# Exchange between rare-earth doublets: Ising, XY-like and cubic cases

## Statement

Two identical rare-earth ions are coupled by isotropic exchange between their spins,

$$H=\mathcal J\,\mathbf S_1\cdot\mathbf S_2 ,$$

where $\mathcal J>0$ is antiferromagnetic. Each ion is restricted to one multiplet with quantum numbers $L$, $S$, $J$, and within it to one doublet. To first order in $\mathcal J$, the exchange inside the pair of doublets is

$$H_{\rm eff}=\sum_{\alpha=x,y,z}\mathcal J_\alpha\,s_{1\alpha}s_{2\alpha},\qquad 
\mathcal J_\alpha=\mathcal J\left(\frac{g_J-1}{g_J}\right)^2 g_\alpha^2 ,$$

where $\mathbf s$ is a pseudo-spin 1/2.

- **Ising case.** A pure doublet $|J,\pm M\rangle$ with $M>1/2$ has $g_\parallel=2g_JM$ and $g_\perp=0$. Its exchange contains $s_{1z}s_{2z}$ alone.
- **XY-like case.** The doublet $|J,\pm\tfrac12\rangle$ has $g_\parallel=g_J$ and $g_\perp=g_J(J+\tfrac12)$. Hence $\mathcal J_\perp/\mathcal J_\parallel=(J+\tfrac12)^2$, which exceeds 1 for $J>1/2$. The ratio $\mathcal J_\parallel/\mathcal J_\perp$ tends to zero as $J$ grows, which is the formal XY limit.
- **Cubic case.** The $\Gamma_7$ doublet of Ce$^{3+}$ has $|g|=10/7$ along every axis, so its exchange is of Heisenberg form with $\mathcal J_\alpha=(5/21)^2\mathcal J$.

## Conventions

Angular momenta are in units of $\hbar$, and the spin g-factor is 2. The operator $P$ projects onto the doublet, and $\mathbf J=\mathbf L+\mathbf S$. The Zeeman energy is $\mu_B\mathbf B\cdot(\mathbf L+2\mathbf S)$.

The doublet is invariant under time reversal, which changes the sign of $\mathbf J$. Each $PJ_\alpha P$ is therefore traceless and is a real linear combination of $s_x,s_y,s_z$. Rotations of the spatial axes and of the pseudo-spin bring the coefficients to diagonal form:

$$g_J\,PJ_\alpha P=g_\alpha s_\alpha ,\qquad g_J\neq0 .$$

This defines $g_\alpha$, including its sign. Both ions share these axes and the same pseudo-spin basis. For a pure $\pm M$ doublet, $|+M\rangle$ is pseudo-spin up and $z$ is the quantisation axis, with $g_\parallel=g_z$ and $g_\perp=g_x=g_y$.

## Values for Ce$^{3+}$

One 4f electron has $L=3$ and $S=1/2$. For the multiplet $J=5/2$ the Landé formula

$$g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}$$

gives $g_J=6/7$, so $(g_J-1)/g_J=-1/6$. The pure doublets below belong to an axial field that commutes with $J_z$; the last row belongs to a cubic field.

| Doublet | $\lvert g_\parallel\rvert$ | $\lvert g_\perp\rvert$ | $\mathcal J_\parallel/\mathcal J$ | $\mathcal J_\perp/\mathcal J$ |
|---|---|---|---|---|
| $\pm5/2$ | 4.29 | 0 | 0.510 | 0 |
| $\pm3/2$ | 2.57 | 0 | 0.184 | 0 |
| $\pm1/2$ | 0.857 | 2.57 | 0.0204 | 0.184 |
| $\Gamma_7$ | 1.43 | 1.43 | 0.0567 | 0.0567 |

For a model pair with an assumed exchange constant $\mathcal J=$ 2 meV, two $\Gamma_7$ doublets form a singlet at $-\tfrac34\mathcal J_\alpha$ and a triplet at $+\tfrac14\mathcal J_\alpha$. Their separation is $\mathcal J_\alpha=$ 0.113 meV, with the singlet lower.

## First derivation: operator projection

**From spin to total angular momentum.** By the Wigner–Eckart theorem, every vector operator inside a multiplet of fixed $J$ is proportional to $\mathbf J$. The Landé factor is defined by $\mathbf L+2\mathbf S=g_J\mathbf J$ inside the multiplet. Subtracting $\mathbf L+\mathbf S=\mathbf J$ gives

$$\mathbf S=(g_J-1)\,\mathbf J .$$

**From total angular momentum to pseudo-spin.** Projection onto the doublet and the definition of $g_\alpha$ give

$$PS_\alpha P=(g_J-1)\,PJ_\alpha P=\frac{g_J-1}{g_J}\,g_\alpha s_\alpha .$$

The first-order effective Hamiltonian is $P_1P_2HP_1P_2$. Since $\mathbf S_1$ and $\mathbf S_2$ act on different ions, each factor is projected separately:

$$P_1P_2HP_1P_2=\mathcal J\sum_\alpha (P_1S_{1\alpha}P_1)(P_2S_{2\alpha}P_2)
=\mathcal J\left(\frac{g_J-1}{g_J}\right)^2\sum_\alpha g_\alpha^2\,s_{1\alpha}s_{2\alpha}.$$

This is the stated formula.

**Pure doublets.** The matrix of $J_z$ in the basis $|+M\rangle,|-M\rangle$ is $2Ms_z$, so $g_\parallel=2g_JM$. The operators $J_\pm=J_x\pm iJ_y$ change the magnetic quantum number by 1. They connect $-M$ with $+M$ if and only if $2M=1$. For $M>1/2$ it follows that $PJ_xP=PJ_yP=0$ and $g_\perp=0$.

For $M=1/2$ the ladder formula gives

$$\langle\tfrac12|J_+|-\tfrac12\rangle=\sqrt{J(J+1)+\tfrac14}=J+\tfrac12 .$$

The corresponding element of $s_+=s_x+is_y$ is 1. Hence $PJ_{x,y}P=(J+\tfrac12)s_{x,y}$ and $g_\perp=g_J(J+\tfrac12)$.

**The $\Gamma_7$ doublet.** Let $x,y,z$ be the cubic axes. The cubic invariant $J_x^4+J_y^4+J_z^4$ couples $|5/2\rangle$ to $|-3/2\rangle$. In this basis it equals a constant plus

$$\begin{pmatrix}6&3\sqrt5\\3\sqrt5&-6\end{pmatrix},$$

whose eigenvalues are $\pm9$. Time reversal gives the same block for $|-5/2\rangle$ and $|3/2\rangle$. Relative to the same constant, $|\pm1/2\rangle$ have the value $+9$ and complete a quartet. The remaining doublet, at $-9$, is $\Gamma_7$:

$$|\pm\rangle=\sqrt{\tfrac16}\,|\pm\tfrac52\rangle-\sqrt{\tfrac56}\,|\mp\tfrac32\rangle .$$

Its longitudinal element is

$$\langle+|J_z|+\rangle=\tfrac16\cdot\tfrac52-\tfrac56\cdot\tfrac32=-\tfrac56 .$$

For the transverse element, $J_+$ takes $|-5/2\rangle$ to $\sqrt5\,|-3/2\rangle$ and $|3/2\rangle$ to $\sqrt5\,|5/2\rangle$. Both contributions carry the amplitude product $-\sqrt5/6$, so

$$\langle+|J_+|-\rangle=-2\cdot\frac{\sqrt5}{6}\cdot\sqrt5=-\tfrac53 .$$

Both elements agree with $P\mathbf JP=-\tfrac53\mathbf s$, and the reverse element $\langle-|J_+|+\rangle$ vanishes. Therefore $g=-\tfrac67\cdot\tfrac53=-10/7$ in this basis. The exchange contains $g^2$, so the sign drops out:

$$\mathcal J_\alpha=\mathcal J\left(\tfrac16\right)^2\left(\tfrac{10}{7}\right)^2=\left(\tfrac5{21}\right)^2\mathcal J .$$

The exchange constants $\mathcal J_\parallel=\mathcal J(g_J-1)^2(8w-3)^2$ and $\mathcal J_\perp=20\,\mathcal J(g_J-1)^2w(1-w)$, divided by $\mathcal J$, are plotted against the weight $w$ in the doublet $\sqrt w\,|\pm\tfrac52\rangle-\sqrt{1-w}\,|\mp\tfrac32\rangle$, with $J=5/2$ and $g_J=6/7$ fixed. At both ends $\mathcal J_\perp$ vanishes and the exchange is of Ising form, while at the $\Gamma_7$ weight $w=1/6$ the two curves cross. They cross again at a larger weight, and between the crossings the transverse exchange dominates, with $\mathcal J_\parallel=0$ at $w=3/8$.

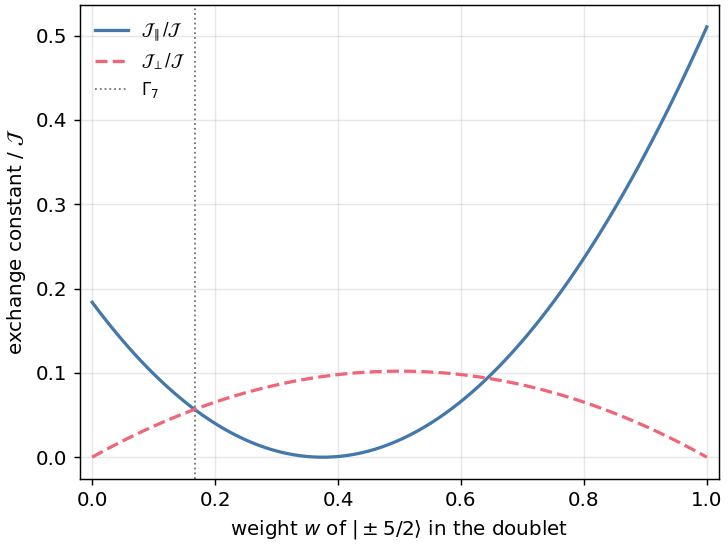

## Second derivation: energies of product states

**Energies determine the Hamiltonian.** Let $\mathbf n$ be the unit vector with polar angles $\theta,\varphi$, and let

$$|\mathbf n\rangle=\cos\tfrac\theta2\,|{\uparrow}\rangle+e^{i\varphi}\sin\tfrac\theta2\,|{\downarrow}\rangle ,
\qquad \langle s_\alpha\rangle_{\mathbf n}=\tfrac12n_\alpha .$$

Any operator on two pseudo-spins is a sum of products of the operators $1,s_x,s_y,s_z$ on each ion. Its expectation value in $|\mathbf n_1\rangle|\mathbf n_2\rangle$ is the corresponding sum of products of the functions $1,n_x,n_y,n_z$, up to factors 1/2. These functions are linearly independent on the sphere, so the expectation values fix every coefficient.

Write $\langle S_\alpha\rangle_{\mathbf n}=\tfrac12\kappa_\alpha n_\alpha$. The exchange energy of the product state is then

$$E(\mathbf n_1,\mathbf n_2)=\mathcal J\,\langle\mathbf S\rangle_{\mathbf n_1}\cdot\langle\mathbf S\rangle_{\mathbf n_2}
=\tfrac14\mathcal J\sum_\alpha\kappa_\alpha^2\,n_{1\alpha}n_{2\alpha}.$$

Comparison with $\tfrac14\sum_\alpha\mathcal J_\alpha n_{1\alpha}n_{2\alpha}$ gives $\mathcal J_\alpha=\mathcal J\kappa_\alpha^2$.

**The spin content from the Zeeman energy.** The vector operator $\mathbf S$ obeys the commutator identity

$$[\mathbf J^2,[\mathbf J^2,\mathbf S]]=2(\mathbf J^2\mathbf S+\mathbf S\mathbf J^2)-4\,\mathbf J\,(\mathbf J\cdot\mathbf S).$$

Between states of the same $J$ the left side vanishes. There $\mathbf J\cdot\mathbf S=\tfrac12(\mathbf J^2+\mathbf S^2-\mathbf L^2)$ is a number, so

$$\langle\mathbf S\rangle=\lambda\langle\mathbf J\rangle,\qquad
\lambda=\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}=g_J-1 .$$

In a field $B$ along $\alpha$ the first-order Zeeman energy is

$$\mu_BB\,\langle J_\alpha+S_\alpha\rangle_{\mathbf n}=\tfrac12\mu_BB\,g_\alpha n_\alpha .$$

The left side equals $\mu_BB\,(1+\lambda)\langle S_\alpha\rangle_{\mathbf n}/\lambda$ for $\lambda\neq0$. Hence

$$\kappa_\alpha=\frac{\lambda}{1+\lambda}\,g_\alpha=\frac{g_J-1}{g_J}\,g_\alpha .$$

For $\lambda=0$ both $\kappa_\alpha$ and the right side vanish. Insertion into $\mathcal J_\alpha=\mathcal J\kappa_\alpha^2$ proves the general formula.

**Pure doublets by rotation and counting.** In $|\mathbf n\rangle$ built from $|\pm M\rangle$, $\langle J_z\rangle=M\cos\theta$, so $g_\parallel=2g_JM$. A rotation by $\chi$ about $z$ changes $\varphi$ to $\varphi+2M\chi$ and multiplies $\langle J_x+iJ_y\rangle$ by $e^{i\chi}$. This expectation value can contain a part independent of $\varphi$ and parts proportional to $e^{i\varphi}$ and $e^{-i\varphi}$. For $M>0$ the rotation rule permits the $e^{i\varphi}$ part alone, and it permits that part if and only if $2M=1$. Thus $g_\perp=0$ for $M>1/2$.

For $M=1/2$, represent $J$ by the symmetric states of $2J$ spins 1/2. The state $|-\tfrac12\rangle$ is the normalised equal sum over all arrangements with $k=J-\tfrac12$ spins up, and $|+\tfrac12\rangle$ is the same with $k+1$ spins up. The operator $J_+$ raises one spin, and each arrangement with $k+1$ spins up is reached in $k+1$ ways. Including the norms,

$$\langle\tfrac12|J_+|-\tfrac12\rangle=(k+1)\sqrt{\binom{2k+1}{k+1}\Big/\binom{2k+1}{k}}=k+1=J+\tfrac12 ,$$

because the two binomial coefficients are equal. It follows that $\langle J_x\rangle_{\mathbf n}=\tfrac12(J+\tfrac12)n_x$, and likewise for $y$, so $g_\perp=g_J(J+\tfrac12)$.

**The $\Gamma_7$ doublet by spin weights.** The tensor $T_{\alpha\beta}=\mathrm{Tr}(PS_\alpha PS_\beta)$ equals $\tfrac12\kappa_\alpha^2\delta_{\alpha\beta}$. Since $P$ is invariant under cubic rotations, $T$ is a multiple of the unit tensor and all $\kappa_\alpha^2$ are equal. One component suffices.

For $L=3$, $S=1/2$, $J=5/2$, the Clebsch–Gordan coefficients give the state $|m\rangle$ a spin-up weight $(\tfrac72-m)/7$. This is $1/7$ for $m=5/2$ and $5/7$ for $m=-3/2$. The operator $S_z$ conserves $m$, so these two parts of $|+\rangle$ do not interfere:

$$\tfrac12\kappa_z=\tfrac16\cdot\tfrac17+\tfrac56\cdot\tfrac57-\tfrac12=\tfrac5{42}.$$

Thus $\kappa_z=5/21$ and $\mathcal J_\alpha=(5/21)^2\mathcal J$, obtained here without using a g-factor.

## What each route assumes

**Both routes** assume isotropic exchange between the full spins, a single $L,S,J$ multiplet, and first-order projection onto the doublets. They also assume identical doublets with common principal axes and pseudo-spin bases. The formula written with $g_\alpha$ requires $g_J\neq0$. The $\Gamma_7$ result further assumes cubic symmetry at each ion and the wave functions given above.

**The operator route** assumes the Wigner–Eckart theorem and the standard ladder matrix elements. It obtains all three components of the $\Gamma_7$ pseudo-spin from explicit matrix elements.

**The energy route** assumes the vector commutator identity and the rotation law of expectation values. It represents $J$ by symmetric spin-1/2 states for the transverse element. For $\Gamma_7$ it uses Clebsch–Gordan weights and cubic invariance in place of the transverse matrix elements.